# Gurzhi effect in a cylindrical metal wire

## Problem

A long, uniform wire of a model metal has radius $R$ = 15 µm. Its electrons form a degenerate gas with one spherical, parabolic band. The model has these assumed parameters:

- electron density $n$ = 10²⁰ cm$^{-3}$
- effective mass $m$ equal to the free-electron mass, 9.11 × 10⁻³¹ kg
- mean free path for momentum-conserving electron–electron collisions $l_{ee}$ = 2 µm at $T_1$ = 20 K, varying as $T^{-2}$
- mean free path for momentum-relaxing collisions $l_{mr}$ = 5 mm, independent of temperature

The electron fluid does not slip at the wall.

1. Find the resistivity at $T_1$, neglecting momentum relaxation inside the wire.
2. Find it again at $T_2$ = 25 K.
3. By how much does momentum relaxation inside the wire change each answer?

**Conventions.** $e>0$ is the elementary charge, and $E$ is the magnitude of the field. The $z$ axis points along the force on the electrons, so their drift velocity $v(r)$ is positive. The resistivity is $\rho=E/\bar j$, with $\bar j$ the magnitude of the current density averaged over the cross-section.

## Solution

### Step 1: From collisions to viscosity

**Predict:** does more frequent electron–electron scattering make the fluid more or less viscous?

Let the drift vary along a transverse direction $x$. With relaxation time $\tau_{ee}=l_{ee}/v_F$ for the sheared distribution, the linearised Boltzmann equation gives

$$\delta f=\tau_{ee}\,m v_xv_z\,\frac{dv}{dx}\,\frac{\partial f_0}{\partial\varepsilon}.$$

The density of states at the Fermi energy is $3n/(mv_F^2)$, and the angular average of $v_x^2v_z^2$ is $v_F^4/15$. The momentum flux is therefore $-nm\nu\,dv/dx$, with

$$\nu=\frac{v_F^2\tau_{ee}}{5}=\frac{v_Fl_{ee}}{5}.$$

More frequent scattering shortens $l_{ee}$ and lowers the viscosity.

Here $v_F=\hbar(3\pi^2n)^{1/3}/m$ = 1.66 × 10⁵ m/s, so $\nu(T_1)$ = 0.0665 m²/s.

### Step 2: The velocity profile

In steady flow, the electric force balances viscous drag:

$$0=\frac{eE}{m}+\frac{\nu}{r}\frac{d}{dr}\left(r\frac{dv}{dr}\right).$$

**Predict:** which two conditions fix the integration constants?

The velocity must be finite on the axis and zero at the wall. The first integration gives $dv/dr=-eEr/(2m\nu)$. The second gives

$$v(r)=\frac{eE}{4m\nu}(R^2-r^2).$$

### Step 3: The resistivity

**Predict:** if the radius doubles, what happens to the resistivity?

Average over the circular cross-section:

$$\bar v=\frac{2}{R^2}\int_0^R v(r)\,r\,dr=\frac{eER^2}{8m\nu}.$$

Since $\bar j=ne\bar v$,

$$\boxed{\rho=\frac{8m\nu}{ne^2R^2}}$$

Doubling $R$ divides $\rho$ by four. The units are kg·m²·s⁻¹/(m⁻³·C²·m²) = kg·m³·s⁻¹·C⁻² = Ω·m.

At $T_1$, the inputs in SI units are:

- $m$ = 9.11 × 10⁻³¹ kg
- $\nu$ = 0.0665 m²/s
- $n$ = 1.00 × 10²⁶ m⁻³
- $e$ = 1.60 × 10⁻¹⁹ C
- $R$ = 1.50 × 10⁻⁵ m

They give **$\rho(T_1)$ = 8.39 × 10⁻¹⁰ Ω·m**.

### Step 4: Warm the wire

**Predict:** does the resistivity rise or fall?

At fixed $n$, $v_F$ is fixed, so $\rho\propto\nu\propto l_{ee}\propto T^{-2}$. The resistivity falls by the factor $(T_1/T_2)^2$ = 0.640:

**$\rho(T_2)$ = 5.37 × 10⁻¹⁰ Ω·m**.

This fall on heating is the Gurzhi effect.

### Step 5: Restore momentum relaxation

The hydrodynamic window is $l_{ee}\ll R\ll\sqrt{l_{ee}l_{mr}}$. At both temperatures, each length here is less than one fifth of the next.

Now add $-v/\tau_{mr}$ to the right side of the force balance, with $\tau_{mr}=l_{mr}/v_F$. Define $D=\sqrt{\nu\tau_{mr}}=\sqrt{l_{ee}l_{mr}/5}$. The same boundary conditions give

$$v(r)=\frac{eE\tau_{mr}}{m}\left[1-\frac{I_0(r/D)}{I_0(R/D)}\right],$$

where $I_0$ and $I_1$ are modified Bessel functions. Averaging gives

$$\rho_{\rm full}=\frac{m}{ne^2\tau_{mr}}\left[1-\frac{2D}{R}\frac{I_1(R/D)}{I_0(R/D)}\right]^{-1}.$$

**Predict:** what must this become when $R\ll D$?

The square bracket tends to $R^2/(8D^2)$, which restores the boxed formula.

| Quantity | At $T_1$ | At $T_2$ |
|---|---:|---:|
| $l_{ee}$ (µm) | 2 | 1.28 |
| $D$ (µm) | 44.7 | 35.8 |
| $\rho$ (Ω·m) | 8.39 × 10⁻¹⁰ | 5.37 × 10⁻¹⁰ |
| $\rho_{\rm full}$ (Ω·m) | 8.55 × 10⁻¹⁰ | 5.53 × 10⁻¹⁰ |
| Increase over $\rho$ (%) | 1.87 | 2.93 |

With momentum relaxation included, the model wire's resistivity still falls on heating from $T_1$ to $T_2$.

Step 5 is illustrated here by $\rho$ and $\rho_{\rm full}$ plotted against temperature, with $R$ = 15 µm, $l_{mr}$ = 5 mm and $n$ = 10²⁰ cm$^{-3}$ held fixed. Both curves fall throughout the range shown, and momentum relaxation only lifts $\rho_{\rm full}$ slightly above $\rho$.

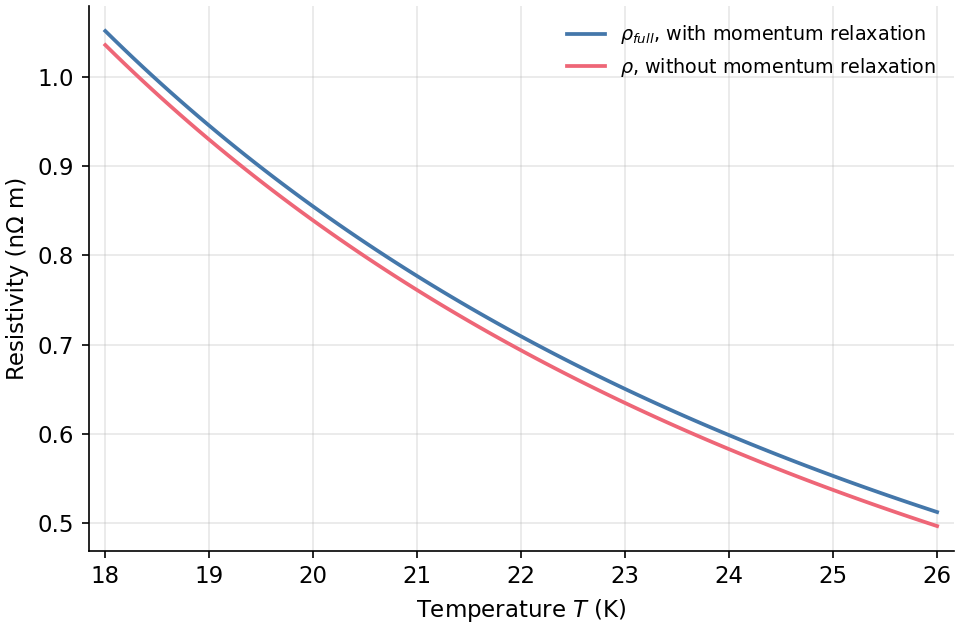

